# Corner correction for a buried SiGe channel: limits and scaling

**Premises.** I take the scalar wave equation for a lossless rectangular core of width $w$ and height $h$. The index is $n_1$ inside and $n_2<n_1$ everywhere outside. The field and its normal derivative are continuous. "Exact" below means exact for this scalar problem.

## Dimensional analysis

With $k_0=2\pi/\lambda$ and $\Delta=n_1^2-n_2^2$, I measure $x$ and $y$ from the core centre in units of $w/2$ and $h/2$. What remains is

$$V_x=\tfrac12k_0w\sqrt\Delta,\qquad V_y=\tfrac12k_0h\sqrt\Delta,\qquad b=\frac{\beta^2-k_0^2n_2^2}{k_0^2\Delta}.$$

So $b$ depends on $V_x$ and $V_y$ alone. Let $\chi_x=1$ for $|x|<1$ and 0 elsewhere, and likewise $\chi_y$. The fundamental value is the largest one of

$$b[\psi]=\frac{\int\left(\chi_x\chi_y\psi^2-\psi_x^2/V_x^2-\psi_y^2/V_y^2\right)dx\,dy}{\int\psi^2\,dx\,dy}.$$

## The bound

I split the core profile:

$$\chi_x\chi_y=(\chi_x+\chi_y-1)+(1-\chi_x)(1-\chi_y).$$

The first bracket is Marcatili's separable profile, which is $-1$ in the corners instead of 0. Its fundamental mode is $X(x)Y(y)$, with $b_s=b_x+b_y-1$. Each factor is an even slab mode:

$$\cos u=\frac uV,\quad 0<u<\frac\pi2,\qquad W=u\tan u,\qquad b=\sin^2u.$$

Integrating the squared slab field gives the core fraction $G$:

$$1-G=\frac{\cos^2u}{1+W}=\frac{1-b}{1+W}.$$

Inserting $XY$ into $b[\psi]$ restores the corner term:

$$b_c=b_x+b_y-1+(1-G_x)(1-G_y).$$

In physical units this adds $k_0^2\Delta(1-G_x)(1-G_y)$ to the separable $\beta^2$. It is the first-order shift, because it is the mean of the restored term in the unperturbed mode. It is also a value of $b[\psi]$ for a trial field, so $b_s<b_c\le b$.

For a ceiling, I extend the core to infinity along $y$. This raises the index profile nowhere below its old value, so $b\le b_x$. The same step along $x$ gives $b\le b_y$.

## Large cores

For $V\to\infty$, expanding $\cos u=u/V$ about $u=\pi/2$ gives

$$u\simeq\frac{\pi}{2}\frac{V}{V+1},\qquad 1-b\simeq\frac{\pi^2}{4(V+1)^2},\qquad 1-G\simeq\frac{\pi^2}{4(V+1)^3}.$$

With both parameters large, the leading correction is

$$\delta(\beta^2)\simeq k_0^2\Delta\frac{\pi^4}{16V_x^3V_y^3}=\frac{4\pi^4}{k_0^4\Delta^2w^3h^3}.$$

At fixed indices it scales as $\lambda^4$. For a square core its share of the deficit $1-b_s$ tends to $\tfrac{\pi^2}{8}V^{-4}$.

If $V_y$ alone is large, I find

$$b_c=b_x-\frac{\pi^2}{4V_y^2}+\frac{\pi^2(3-G_x)}{4V_y^3}+O(V_y^{-4}).$$

Exchanging $x$ and $y$ gives the other case.

## Small cores

For $V\to0$, $b=V^2+O(V^4)$ and $G/2=V^2+O(V^4)$. If $V_y$ alone is small,

$$b_c=-\frac{W_x(1-b_x)}{1+W_x}+(2G_x-1)V_y^2+O(V_y^4).$$

If both are small, $b_c\simeq-(V_x^2+V_y^2)$. Weak index contrast at fixed size is this same limit, since $V\propto\sqrt\Delta$.

A negative $b_c$ is a valid but empty bound: a trial field spread over an ever larger area already brings $b[\psi]$ to 0. A positive $b_c$ lies above the cladding continuum and proves that a guided mode exists.

## Crossovers and numbers

My model of a germanium-rich SiGe core in SiGe cladding has assumed indices $n_1=$ 3.9 and $n_2=$ 3.7 at $\lambda=$ 6 µm. The core measures 3.0 µm by 2.4 µm. Hence $V_x=$ 1.94 and $V_y=$ 1.55.

| Crossover | $V$ | Full slab thickness or square side (µm) |
|---|---:|---:|
| Slab with $G=1/2$; the $V_y^2$ coefficient changes sign | 0.703 | 1.09 |
| Square core, $b_c=0$ | 0.976 | 1.51 |
| Square core, $b_s=0$, at $V=\pi\sqrt2/4$ | 1.11 | 1.72 |

Between the last two rows, the corner term turns an empty bound into a proof of guidance.

How large must a square core be before each lower bound proves guidance? The plot shows $b_s$, $b_c$ and the slab ceiling against $V=V_x=V_y$: the corrected bound rises above the cladding continuum at $V=$ 0.976, the separable one only at $V=$ 1.11. The gap between the two lower bounds, which is the corner term, narrows as the core grows.

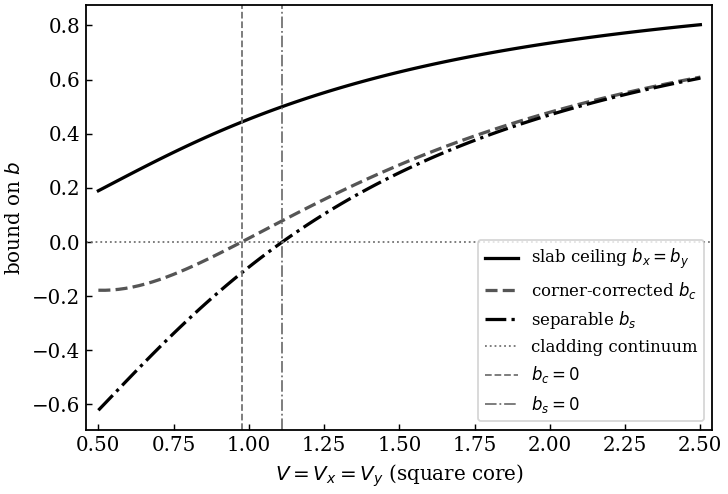

For the rectangular core, $1-G_x=$ 0.104 and $1-G_y=$ 0.160. The corner term is 0.0167; the large-core form with $V+1$ retained gives 0.0145.

As a check I maximise $b[\psi]$ over products of 11 even cosines per axis, vanishing at $|x|,|y|=$ 4.5. This is another lower bound.

| Estimate | $b$ | $n_{\rm eff}=\beta/k_0$ |
|---|---:|---:|
| Separable | 0.3649 | 3.7742 |
| Corner-corrected | 0.3816 | 3.7776 |
| Cosine basis | 0.3886 | 3.7790 |
| Slab ceiling, $b_y$ | 0.6410 | 3.8294 |

The cosine value exceeds $b_c$, so the corrected estimate lies below the exact $b$ by at least 0.0070 in this model.